# Acceleration sensitivity of a wine-glass disk with biased gaps

## Problem

A model wine-glass disk resonator vibrates in its plane. Two opposite antinodes lie on the $x$ axis, and both move outward together, then inward together. A narrow electrode faces each of them across a gap $g$. Constant acceleration of the chip along $x$ displaces the whole disk on its support and so changes the gaps.

| Quantity | Value |
|---|---|
| gap $g$, with bias on and no acceleration | 100 nm |
| acceleration $a$, in units of standard gravity $g_n$ | 10 |
| standard gravity $g_n$ | 9.80665 m/s² |
| voltage $V$ between disk and biased electrode | 10 V |
| electrode width $w$ | 10 µm |
| electrode height $t$ | 3 µm |
| modal stiffness $k$, referred to antinode displacement (assumed) | 2 × 10⁶ N/m |
| support frequency $f_s$, rigid translation along $x$ (assumed) | 1 MHz |
| wine-glass frequency $f$ at $a=0$ (assumed) | 60 MHz |

Find the frequency shift caused by the acceleration when

1. one electrode is biased;
2. both electrodes are biased and have equal areas;
3. both are biased, but their areas are $A(1+\epsilon)$ and $A(1-\epsilon)$, with an assumed $\epsilon$ of 0.01.

**Premises.** The gaps are parallel-plate vacuum gaps without fringing fields, and displacement is uniform across each electrode. The voltage is constant. All other electrodes are at the disk's potential. The disk translates rigidly and in proportion to $a$, and this translation alone sets the static gap change. The mode shape is fixed, and the vibration is small. The values of $g$, $f_s$ and $f$ hold with the bias on and are the same in all three cases.

**Sign convention.** Positive $a$ is chip acceleration pointing from electrode 1 towards electrode 2. The disk lags behind the chip, so it shifts towards electrode 1.

## Solution

### Step 1: Displacement of the disk

In the chip's frame, the change in the net restoring force, support plus electrostatic, balances the inertial force. For a disk of mass $M$,

$$M\omega_s^2x=Ma,\qquad \omega_s=2\pi f_s,\qquad u=\frac{x}{g}=\frac{a}{\omega_s^2g}.$$

The acceleration is 98.1 m/s² and $\omega_s$ is 6.28 × 10⁶ s⁻¹. The displacement is therefore $x$ = 0.00248 nm, and division by the gap gives the pure number $u$ = 2.48 × 10⁻⁵.

### Step 2: Electrostatic stiffness

Let $q$ be the outward vibration of the antinode. At electrode 1 the remaining gap is $g-x-q$. At constant voltage the force along $q$ is the derivative of $\tfrac12CV^2$:

$$F=\frac{\partial}{\partial q}\,\frac{\varepsilon_0AV^2}{2(g-x-q)}=\frac{\varepsilon_0AV^2}{2(g-x-q)^2}.$$

This force grows with $q$, so its slope is subtracted from the mechanical stiffness. At $q=0$ the slope is

$$\frac{\partial F}{\partial q}=\frac{k_e}{(1-u)^3},\qquad k_e=\frac{\varepsilon_0AV^2}{g^3}.$$

With $A=wt$ = 30 µm², the stiffness per electrode is $k_e$ = 26.6 N/m. The units agree: $(\mathrm{F/m})\,\mathrm{m^2\,V^2/m^3}=\mathrm{J/m^2}=\mathrm{N/m}$. The ratio is $r=k_e/k$ = 1.33 × 10⁻⁵.

### Step 3: From stiffness to frequency

Let $S(u)$ be the total electrostatic stiffness divided by $k_e$. The modal mass is fixed, so

$$\frac{f(u)}{f(0)}=\sqrt{\frac{1-rS(u)}{1-rS(0)}}.$$

To first order in $r$,

$$\frac{\delta f}{f}=-\frac r2\,[S(u)-S(0)].$$

### Step 4: One electrode

Here $S=(1-u)^{-3}=1+3u+\dots$, and to first order in $u$

$$\boxed{\frac{\delta f}{f}=-\frac32\,\frac{k_e}{k}\,u}$$

The fractional shift is −4.95 × 10⁻¹⁰, or −0.0297 Hz. Dividing by the acceleration gives a sensitivity of −4.95 × 10⁻¹¹ per $g_n$. Reversing the acceleration reverses the sign of the shift.

### Step 5: Two equal electrodes

The translation closes gap 1 and opens gap 2, while the vibration $q$ closes both. The two electrostatic stiffnesses add:

$$S=\frac1{(1-u)^3}+\frac1{(1+u)^3}=2+12u^2+\dots$$

The linear terms cancel, which leaves

$$\boxed{\frac{\delta f}{f}=-6\,\frac{k_e}{k}\,u^2}$$

The fractional shift is −4.92 × 10⁻¹⁴, or −2.95 × 10⁻⁶ Hz. It has the same sign for both directions of acceleration. Its ratio to the one-electrode shift is $4u$ = 9.94 × 10⁻⁵.

### Step 6: Unequal areas

The stiffnesses at $u=0$ are now $k_e(1+\epsilon)$ and $k_e(1-\epsilon)$, so

$$S=\frac{1+\epsilon}{(1-u)^3}+\frac{1-\epsilon}{(1+u)^3}=2+6\epsilon u+12u^2+\dots$$

$$\boxed{\frac{\delta f}{f}=-3\,\frac{k_e}{k}\left(\epsilon u+2u^2\right)}$$

The mismatch term contributes −9.90 × 10⁻¹² and the quadratic term again −4.92 × 10⁻¹⁴. Together they give −9.95 × 10⁻¹², or −5.97 × 10⁻⁴ Hz.

The two terms have equal magnitude at $|\epsilon|=2|u|$, which is 4.97 × 10⁻⁵ here. The assumed mismatch is larger, so area matching sets the residual shift in this model.

The area mismatch $\epsilon$ is varied in the figure, which shows the magnitude of the fractional shift at a fixed acceleration of 10 $g_n$, a gap of 100 nm and a voltage of 10 V. The total for two electrodes levels off at the quadratic term well below $\epsilon=2u$ and follows the mismatch term well above it. Over the whole range shown it stays below the one-electrode shift.

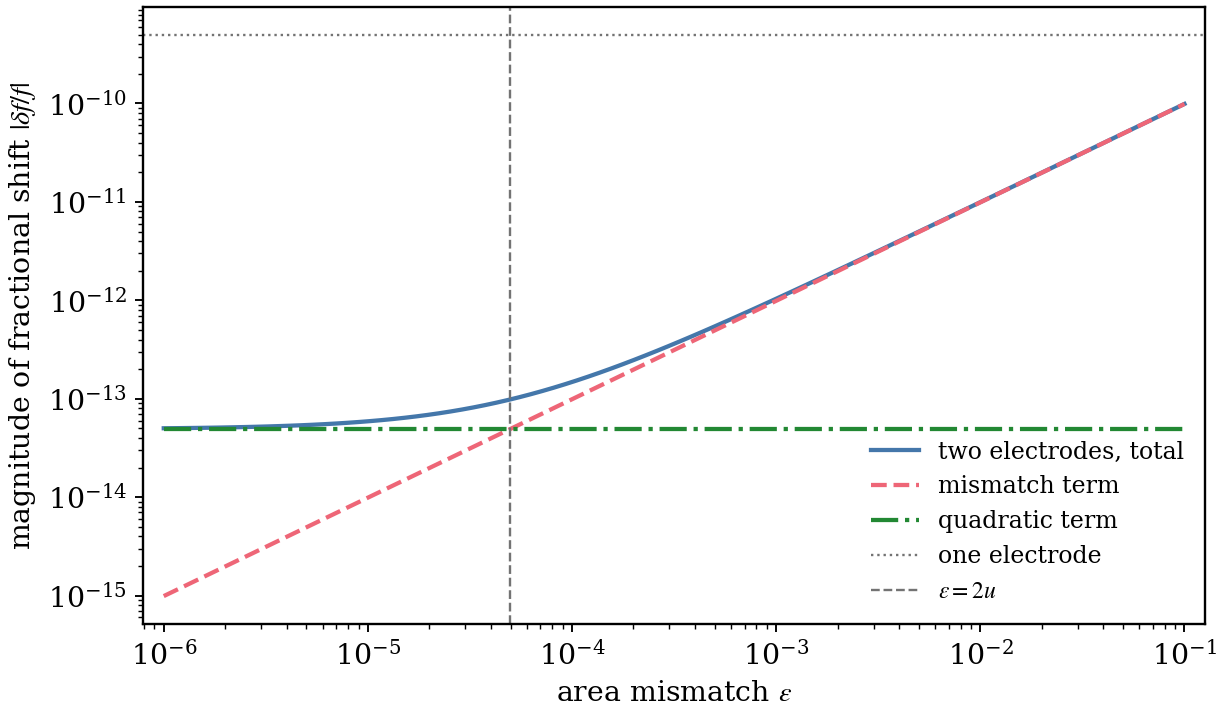

## Results

| Arrangement | $\delta f/f$ | $\delta f$ (Hz) |
|---|---|---|
| one electrode | −4.95 × 10⁻¹⁰ | −0.0297 |
| two equal electrodes | −4.92 × 10⁻¹⁴ | −2.95 × 10⁻⁶ |
| two electrodes with area mismatch | −9.95 × 10⁻¹² | −5.97 × 10⁻⁴ |